Can a Shiba spectrum tell me whether the ground state has an even or odd electron number?

My exercise is modelled on a Mn atom on Pb. Its readings are made up for the purpose. They describe the zero-temperature local density of states at the impurity, divided by the normal-state value of the clean surface:

gap edge: Δ = 1.35 ± 0.01 meV
two subgap peaks at ±E_b: E_b = 0.37 ± 0.01 meV
area of the peak at +E_b: S₊ = 0.50 ± 0.02 meV
area of the peak at −E_b: S₋ = 1.03 ± 0.03 meV

The errors are independent standard deviations, and the areas share a further relative calibration error of 0.05. I am to find the exchange and potential couplings, and the parity "from the Pfaffian". The peak positions are symmetric for either parity, so where is the sign hiding?

Answer

It is in the summed area of the two peaks.

1. Parity is the sign of a Pfaffian

For n fermion modes write c_j = (γ_(2j−1) + iγ_(2j))/2, with Hermitian γ obeying {γ_j, γ_k} = 2δ_jk. Up to a constant, a quadratic Hamiltonian is

H = (i/4) Σ A_jk γ_j γ_k,

with A real and antisymmetric. Suppose det A ≠ 0. Some W in O(2n) brings WAWᵀ to 2×2 blocks with rows (0, ε_m) and (−ε_m, 0), all ε_m > 0. The operators γ′ = Wγ define new fermions with H = Σ ε_m(n′_m − 1/2), so the ground state is their vacuum.

Since 1 − 2c_j†c_j = −iγ_(2j−1)γ_(2j), the number parity is

(−1)^N = (−i)ⁿ γ_1 γ_2 … γ_(2n).

The γ′ anticommute, so their product is fully antisymmetric and equals det W times the product of the γ. The vacuum has N′ = 0 and therefore (−1)^N = det W. Moreover Pf(WAWᵀ) = det W · Pf A = Π ε_m > 0. Hence

ground-state parity = det W = sgn Pf A.

2. The Pfaffian of the impurity

Assume a classical spin in an s-wave superconductor with uniform Δ; the inferred numbers belong to this model. In the basis (c_k↑, c_k↓†), with Pauli matrices τ, a host level ξ_k has the matrix ξ_k τ_z + Δτ_x. The impurity adds V(n↑ + n↓) − J(n↑ − n↓) on one site, with J > 0, which is the matrix U = Vτ_z − J. Call the full matrix h, and mark the clean host by a subscript 0.

Take a wide, flat band, symmetric about the Fermi level, with local density of states ν per spin. Integrating ν(ω − ξτ_z − Δτ_x)⁻¹ over ξ gives the clean site's Green function for |ω| < Δ:

G(ω) = −πν(ω + Δτ_x)/√(Δ² − ω²).

With α = πνJ and β = πνV,

det(1 − GU) = P − 2αω/√(Δ² − ω²), where P = 1 + β² − α².

The ε_m are the moduli of the eigenvalues of h, so (Pf A)² = (det h)². Both Pf A and det h are polynomials in J and V, so they agree up to a fixed sign, and

Pf A / Pf A₀ = det h / det h₀ = det(1 − G(0)U) = P.

The clean ground state consists of pairs, so Pf A₀ > 0. The parity is sgn P.

3. Inverting the spectrum

The determinant det(1 − GU) vanishes at a signed energy ω = E, with

x = E/Δ = P/√(P² + 4α²).

Put s = √(1 − x²). The diagonal residues of (G⁻¹ − U)⁻¹ at E, divided by 2ν, are the areas of a spin-up peak at E and a spin-down peak at −E:

S(±E) = πΔs³[1 + (α ± β)²]/(8α²).

Their sum S = S₊ + S₋ gives

Q ≡ 2S/(πΔs³) = 1 + P/(2α²).

Because s follows from |x| = E_b/Δ, you can evaluate Q without knowing the sign of E. The ground state is odd for Q < 1 and even for Q > 1.

For the couplings, define y = (1/2) ln[S(E)/S(−E)]. The two square brackets have the product (2α/s)², so they equal (2α/s)exp(±y). Their difference is 4αβ and their sum is 2P + 4α², with P = 2αx/s. Therefore

α = (cosh y − x)/s,
β = (sinh y)/s,
Q = cosh y/(cosh y − x).

Reversing E reverses both x and y, so the positions and the area ratio leave two candidates:

odd, E = −E_b: α = 1.39, β = 0.38, P = -0.79, predicted Q = 0.80
even, E = +E_b: α = 0.82, β = -0.38, P = 0.47, predicted Q = 1.35

4. Errors and the verdict

Propagate the errors to first order. The logarithmic derivative of the definition of Q is

δQ/Q = δS/S + b δE_b/E_b − (1 + b) δΔ/Δ, where b = 3x²/s².

Adding the terms in quadrature, with the calibration error included in δS/S, gives

Q = 0.811 ± 0.046.

This lies 4.1 standard deviations below 1 and within one standard deviation of the odd candidate. The ground state is odd.

The two parities lie on opposite sides of Q = 1, and your reading, marked with one standard deviation either way, falls on the odd branch. The curves are the predicted Q = cosh y/(cosh y − x) against the peak position E_b, at fixed Δ = 1.35 meV and |y| = 0.361. They meet at E_b = 0, so the closer the peaks are to zero energy, the more precise the areas must be to tell the parity.

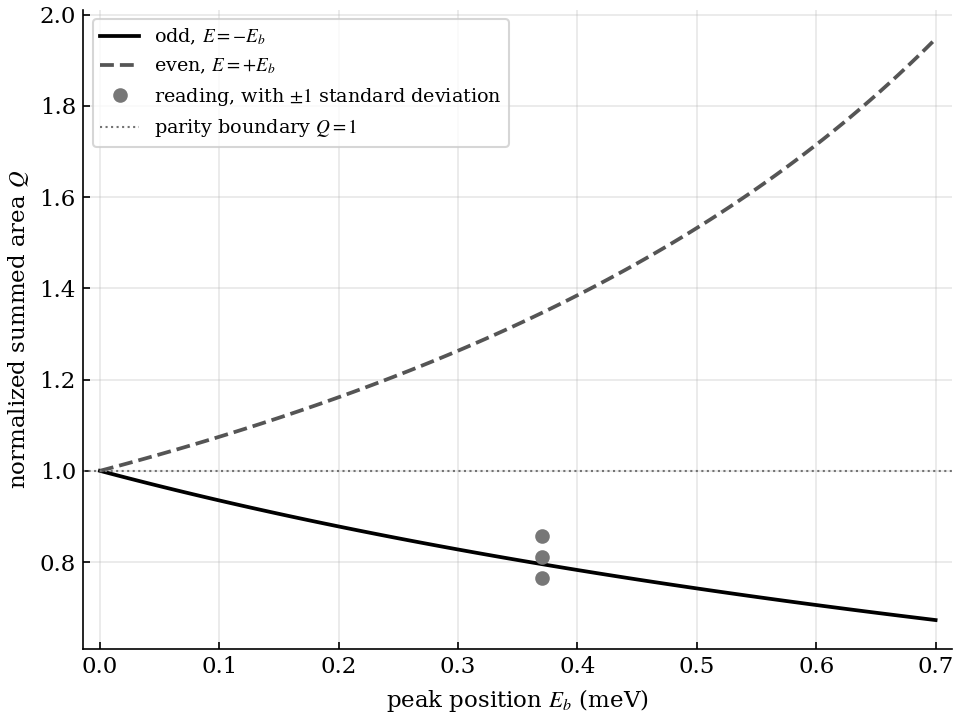

The calibration cancels from y, so x and y have the independent errors

σ_x = |x| √[(σ_Eb/E_b)² + (σ_Δ/Δ)²] = 0.0077,
σ_y = (1/2) √[(σ₊/S₊)² + (σ₋/S₋)²] = 0.025,

where σ₊ and σ₋ are the listed errors of the areas. Differentiating the inversion gives

δα = [(x cosh y − 1)/s³] δx + [(sinh y)/s] δy,
δβ = [(x sinh y)/s³] δx + [(cosh y)/s] δy.

At x = -0.274 and y = 0.361, addition in quadrature yields

α = 1.393 ± 0.015, β = 0.384 ± 0.027.

At fixed β the Pfaffian changes sign at α_c = √(1 + β²), whose error is |β|σ_β/α_c. Thus α_c = 1.071 ± 0.010. Lowering the exchange coupling to 0.77 of its inferred value brings both peaks to zero energy, and below that value the ground state is even.